Dear Ingrid,

Take a cubic metal whose electrons all have the same speed on the Fermi surface, but whose relaxation time τ(k) varies from place to place on that surface. Add weak isotropic scattering that gives every electron the same extra rate g. To first order in g, the resistivity then rises by

Δρ = [m_eff/(n e²)] · g · ⟨τ²⟩/⟨τ⟩². (1)

The brackets are averages over the Fermi surface, and n/m_eff is the Drude weight, defined in equation (9). Matthiessen's rule would give Δρ = [m_eff/(n e²)] · g, so the slope in (1) is never below the Matthiessen slope. I derive this step by step, then bound the rise at finite g, and finish with numbers for a model metal set up in place of your gold sample at 300 K.

1. PREMISES AND CONVENTIONS

I use SI units, and e > 0 is the elementary charge, so an electron carries −e. The band energy is ε(k), the velocity is v(k) = ∇ε/ħ, and each k holds two spin states with equal occupation. The premises are these.

(a) The band energy and τ(k) are unchanged by every operation of the full cubic point group. That group contains the inversion k → −k.

(b) The speed |v(k)| has one value v on the whole Fermi surface.

(c) The background scattering drives the distribution back to equilibrium at the rate 1/τ(k), with 0 < τ(k) ≤ τ_max and τ continuous on the surface.

(d) The added scattering is elastic and isotropic: an electron goes from k to any other state of the same energy and spin with equal probability. Its total rate out of each state is g. It changes neither the bands nor the background rate.

(e) The electric field E is uniform, steady and weak, so terms of first order in E are kept. There is no magnetic field and no temperature gradient. The factor −∂f₀/∂ε, with f₀ the Fermi function, is treated as a delta function at the Fermi energy.

With S the area of the Fermi surface and dS its element, the average of a quantity X is

⟨X⟩ = (1/S) ∮ X dS. (2)

In general, the states in a thin energy shell are distributed over the surface with weight dS/|v|. By premise (b) this weight is proportional to dS, so (2) is also the average over states at the Fermi energy.

2. WHAT THE ADDED SCATTERERS DO TO THE DISTRIBUTION

Let W(k,k′) be the rate of the added scattering from k to k′. By premise (d) it is symmetric in its arguments. Electrons enter k at the rate W f(k′)[1 − f(k)] and leave it at the rate W f(k)[1 − f(k′)]. In the difference the products f(k)f(k′) cancel, which leaves W[f(k′) − f(k)]. Summing over k′ gives

(∂f/∂t)_added = −g [f(k) − f̄(ε)],

where f̄(ε) is the average of f over the states of energy ε. The equilibrium part f₀ depends on energy alone and drops out. Writing f = f₀ + δf, we have at the Fermi energy

(∂f/∂t)_added = −g [δf − ⟨δf⟩]. (3)

The term g⟨δf⟩ describes electrons scattered into k. It must be shown to vanish before g can be added to 1/τ.

3. THE STEADY STATE IN THE FIELD

The field changes k at the rate dk/dt = −eE/ħ. Since ∇_k f₀ = ħv ∂f₀/∂ε, the drift term of the Boltzmann equation is, to first order in the field,

(dk/dt)·∇_k f₀ = e (E·v)(−∂f₀/∂ε).

In the steady state this equals the sum of the two collision terms. I write δf = (−∂f₀/∂ε) φ and divide out the common factor:

e E·v = −φ/τ − g (φ − ⟨φ⟩). (4)

Define the combined relaxation time τ_g by

1/τ_g = 1/τ + g, that is, τ_g = τ/(1 + gτ). (5)

Solving (4) for φ gives

φ = −e τ_g E·v + g τ_g ⟨φ⟩. (6)

Now average (6) over the Fermi surface:

⟨φ⟩ (1 − g⟨τ_g⟩) = −e E·⟨τ_g v⟩.

Inversion leaves τ_g unchanged and reverses v, so ⟨τ_g v⟩ = 0. On the left, gτ_g = gτ/(1 + gτ) is less than 1 everywhere, so the factor in parentheses is positive. Hence ⟨φ⟩ = 0, and

φ = −e τ_g E·v. (7)

The in-scattering has dropped out by symmetry. Isotropic scatterers therefore act as a plain addition of rates at each point of the surface, even though τ varies over it.

4. FROM THE DISTRIBUTION TO THE CONDUCTIVITY

The current density is J = −e · 2 ∫ v δf d³k/(2π)³, where the factor 2 counts spin. Between neighbouring surfaces of constant energy, the volume element is d³k = dS dε/(ħ|v|). The energy integral over −∂f₀/∂ε gives 1, and with (7) the conductivity tensor becomes

σ_ij = [e²/(4π³ħ)] ∮ (v_i v_j/|v|) τ_g dS. (8)

Cubic symmetry reduces this tensor to one number. A half-turn about the x axis reverses v_y and v_z, so σ_xy and σ_xz equal their own negatives and vanish. A half-turn about y does the same for σ_yz. A third of a turn about the [111] direction permutes x, y and z, so the three diagonal elements are equal. Each is one third of the trace, and since v_x² + v_y² + v_z² = v²,

σ = [e²/(12π³ħ)] ∮ |v| τ_g dS.

The speed is constant and comes out of the integral. The result is

σ(g) = e² D ⟨τ_g⟩, with D = n/m_eff = vS/(12π³ħ). (9)

This defines D, which I call the Drude weight, with no factor of π or e² included. The ratio n/m_eff is all that the result needs. As a check on the prefactor, take a spherical surface of radius k_F. Then S = 4πk_F², the electron density is n = k_F³/(3π²), and (9) gives D = n/m_eff with m_eff = ħk_F/v.

By premise (d), D does not depend on g. All the dependence on the added scattering sits in ⟨τ_g⟩.

5. THE RISE IN RESISTIVITY AND ITS INITIAL SLOPE

The resistivity is ρ(g) = 1/[e²D⟨τ_g⟩]. Subtracting its value at g = 0 gives

ρ(g) − ρ(0) = [1/(e²D)] · (⟨τ⟩ − ⟨τ_g⟩)/(⟨τ⟩⟨τ_g⟩).

From (5),

τ − τ_g = τ − τ/(1 + gτ) = gτ²/(1 + gτ) = g τ τ_g.

Averaging this and inserting it yields

ρ(g) − ρ(0) = [g/(e²D)] · F(g), with F(g) = ⟨τ τ_g⟩/(⟨τ⟩⟨τ_g⟩). (10)

No expansion in g has been made, so (10) holds for every g ≥ 0 under the premises. Matthiessen's rule corresponds to F = 1.

For the initial slope, let g tend to zero. Since 0 ≤ τ − τ_g ≤ gτ_max², τ_g approaches τ uniformly over the surface, and the averages in F(g) approach ⟨τ²⟩ and ⟨τ⟩². Therefore

dρ/dg at g = 0 is [1/(e²D)] · F(0), with F(0) = ⟨τ²⟩/⟨τ⟩². (11)

With D = n/m_eff this is equation (1).

6. WHY THE SLOPE CANNOT FALL BELOW MATTHIESSEN'S VALUE

The variance of τ is ⟨(τ − ⟨τ⟩)²⟩ = ⟨τ²⟩ − ⟨τ⟩². Dividing by ⟨τ⟩² gives

F(0) = 1 + s², with s² = ⟨(τ − ⟨τ⟩)²⟩/⟨τ⟩². (12)

The quantity s is the relative standard deviation of the relaxation time over the Fermi surface. Since s² cannot be negative, F(0) ≥ 1. Because τ is continuous, equality requires τ to be the same everywhere on the surface.

The current distribution gives the reason. At constant speed, an area element contributes to σ in proportion to its τ, so its share of the conductivity carries the weight τ/⟨τ⟩. The added scattering lowers its τ by the fraction gτ, to first order. The fractional loss of conductivity is thus

⟨(τ/⟨τ⟩) · gτ⟩ = g⟨τ²⟩/⟨τ⟩.

Regions with long τ carry more of the current and also lose a larger fraction of it. Matthiessen's rule replaces this loss by g⟨τ⟩, which leaves out the correlation between the two effects.

7. WHAT HAPPENS AT FINITE g

In an experiment g is finite, so you need to know how far the tangent can be trusted. The answer is a pair of bounds:

1 ≤ F(g) ≤ F(0) = 1 + s² for every g ≥ 0. (13)

To prove them, choose two points on the Fermi surface independently, each with the weight of (2). Let τ and τ_g belong to the first point, τ′ and τ_g′ to the second, and let ⟨⟨…⟩⟩ be the average over both.

For the lower bound, expand the product in the double average to get

⟨ττ_g⟩ − ⟨τ⟩⟨τ_g⟩ = ½ ⟨⟨(τ − τ′)(τ_g − τ_g′)⟩⟩.

From (5), τ_g − τ_g′ = (τ − τ′)/[(1 + gτ)(1 + gτ′)]. The two factors on the right therefore have the same sign, the double average is not negative, and F(g) ≥ 1.

For the upper bound, compare F(0) with F(g). After removal of common positive factors, F(g) ≤ F(0) is the statement that ⟨τ²⟩⟨τ_g⟩ − ⟨ττ_g⟩⟨τ⟩ is not negative. As a double average,

⟨τ²⟩⟨τ_g⟩ − ⟨ττ_g⟩⟨τ⟩ = ⟨⟨τ (τ τ_g′ − τ_g τ′)⟩⟩.

The expression in parentheses changes sign when the two points are exchanged. Averaging the two orderings replaces the leading τ by ½(τ − τ′). Equation (5) also gives

τ τ_g′ − τ_g τ′ = g τ_g τ_g′ (τ − τ′),

and so

⟨τ²⟩⟨τ_g⟩ − ⟨ττ_g⟩⟨τ⟩ = (g/2) ⟨⟨(τ − τ′)² τ_g τ_g′⟩⟩ ≥ 0. (14)

This proves (13). The resistivity rise lies between two straight lines through the origin: Matthiessen's line below and the initial tangent above.

This matters when you extract a rate from data. Suppose you know D, measure Δρ and compute a rate from Matthiessen's rule, g_M = e²DΔρ. By (10), g_M = g F(g). You overestimate the true rate by a factor between 1 and 1 + s², whatever the size of g.

8. NEARLY UNIFORM τ

Write τ = τ₀(1 + u), where τ₀ = ⟨τ⟩ and therefore ⟨u⟩ = 0. Then (12) reads

F(0) = 1 + ⟨u²⟩. (15)

There is no term linear in u. If |u| ≤ η everywhere, the slope exceeds Matthiessen's value by at most the fraction η².

You may prefer to describe the background by its rate Γ = 1/τ. Put Γ = Γ₀(1 + w), with Γ₀ = ⟨Γ⟩ and ⟨w⟩ = 0. For small w,

⟨1/Γ⟩ = (1/Γ₀)(1 + ⟨w²⟩) and ⟨1/Γ²⟩ = (1/Γ₀²)(1 + 3⟨w²⟩),

up to terms of third order. The square of the first average contains 1 + 2⟨w²⟩, so F(0) = ⟨1/Γ²⟩/⟨1/Γ⟩² = 1 + ⟨w²⟩ to second order. At this order, the relative variance of the rate serves as well as that of the time.

There is also a bound that needs nothing but the extremes of τ. Let τ_min and τ_max be the smallest and largest values on the surface. At every point (τ − τ_min)(τ_max − τ) ≥ 0. Expanding and averaging gives

⟨τ²⟩ ≤ (τ_min + τ_max)⟨τ⟩ − τ_min τ_max.

Divide by ⟨τ⟩² and set y = 1/⟨τ⟩. The right side becomes (τ_min + τ_max)y − τ_min τ_max y², a downward parabola in y. Its maximum lies at y = (τ_min + τ_max)/(2τ_min τ_max). With r = τ_max/τ_min, the value there gives

F(0) ≤ (1 + r)²/(4r). (16)

So an estimate of the ratio r is enough to limit the departure from Matthiessen's slope, without a map of τ(k).

9. A CUBIC MODEL OF τ(k)

For the numbers I need a definite τ(k). I take a spherical Fermi surface with constant speed. Let x, y, z now be the components of the unit vector along k, so that x² + y² + z² = 1, and set

τ = τ₀ (1 + aK), with K = x⁴ + y⁴ + z⁴ − 3/5. (17)

K is unchanged by sign changes and permutations of x, y and z, so the model obeys premise (a).

The averages follow from the fact that z is uniformly distributed between −1 and 1 on a sphere. This gives ⟨z⁴⟩ = 1/5 and ⟨z⁸⟩ = 1/9, with equal values for x and y. Hence ⟨x⁴ + y⁴ + z⁴⟩ = 3/5 and ⟨K⟩ = 0, which makes τ₀ the mean time. For the mixed term, let p be the angle around the z axis. Then x⁴y⁴ = (1 − z²)⁴ cos⁴p sin⁴p. The average of (1 − z²)⁴ is 128/315, that of cos⁴p sin⁴p is 3/128, and their product is ⟨x⁴y⁴⟩ = 1/105. The square of x⁴ + y⁴ + z⁴ contains three eighth powers and three mixed products, each of the latter taken twice, so

⟨K²⟩ = 3·(1/9) + 6·(1/105) − (3/5)² = 16/525.

Equation (15) then gives

F(0) = 1 + 16a²/525. (18)

For the extremes, note that x⁴ + y⁴ + z⁴ lies between 1/3, reached along [111], and 1, reached along [100]. So K runs from −4/15 to 2/5. For a > 0, τ runs from τ₀(1 − 4a/15) to τ₀(1 + 2a/5), and it is positive everywhere if a < 15/4.

The excess of the initial slope over Matthiessen's value, F(0) − 1, is plotted below against a for the model (17), together with the most that the bound (16) allows for the same extremes of τ; neither depends on τ₀. Both curves start from zero at a = 0 and rise ever more steeply, with the bound well above the model's value. At a = 2 the excess is 12.2 percent, while the bound allows 52.9 percent.

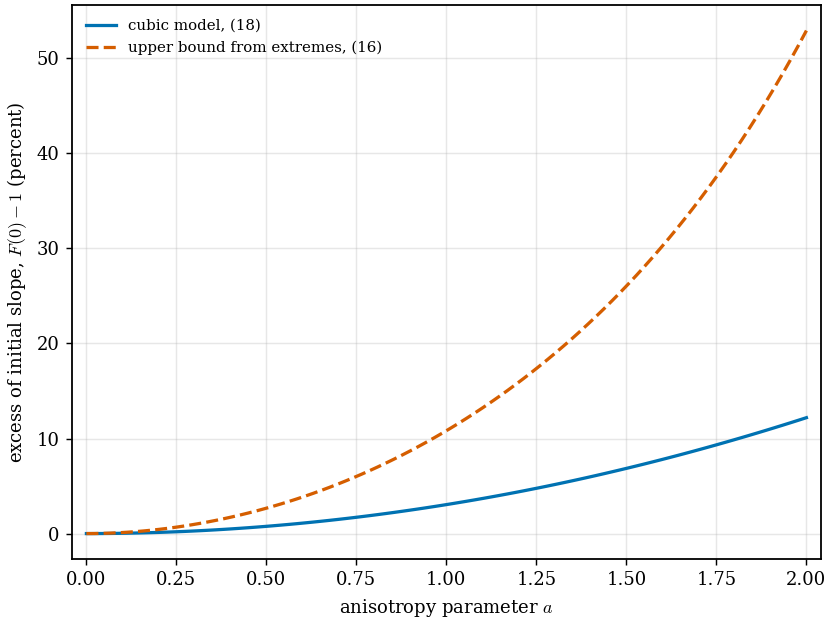

10. NUMBERS FOR A MODEL METAL AT 300 K

The values below belong to a model cubic metal, set up in place of your gold sample; they are not measured properties of gold. I assume a Fermi radius k_F = 12 nm⁻¹, a speed v = 1.4 nm/fs, a mean background time τ₀ = 30 fs at 300 K, an anisotropy parameter a = 0.5, and an added rate g = 1 ps⁻¹. The temperature enters through the assumed background time.

The relaxation time then runs from 26 fs along [111] to 36 fs along [100]. Its relative standard deviation is s = 0.0873.

For the sphere, (9) becomes D = vk_F²/(3π²ħ), which gives

D = 6.46 × 10⁵⁸ m⁻³ kg⁻¹.

The resistivity before the addition is

ρ(0) = 1/(e²Dτ₀) = 2.01 × 10⁻⁸ Ω m.

The slope factor from (18) is F(0) = 1.0076. The initial slope therefore exceeds Matthiessen's value by 0.762 percent. The bound (16), which uses the extremes alone, allows at most 2.67 percent.

For the assumed g, the three values of the resistivity rise are:

Matthiessen's rule, g/(e²D): 6.0337 × 10⁻¹⁰ Ω m
Full expression (10), averaged numerically over the sphere: 6.0783 × 10⁻¹⁰ Ω m
Initial tangent (1): 6.0797 × 10⁻¹⁰ Ω m

The full value lies between the other two, as (13) requires. If you read the added rate from this rise with Matthiessen's rule, you obtain 1.0074 ps⁻¹ instead of 1 ps⁻¹, an overestimate of 0.739 percent.

Yours,
Martin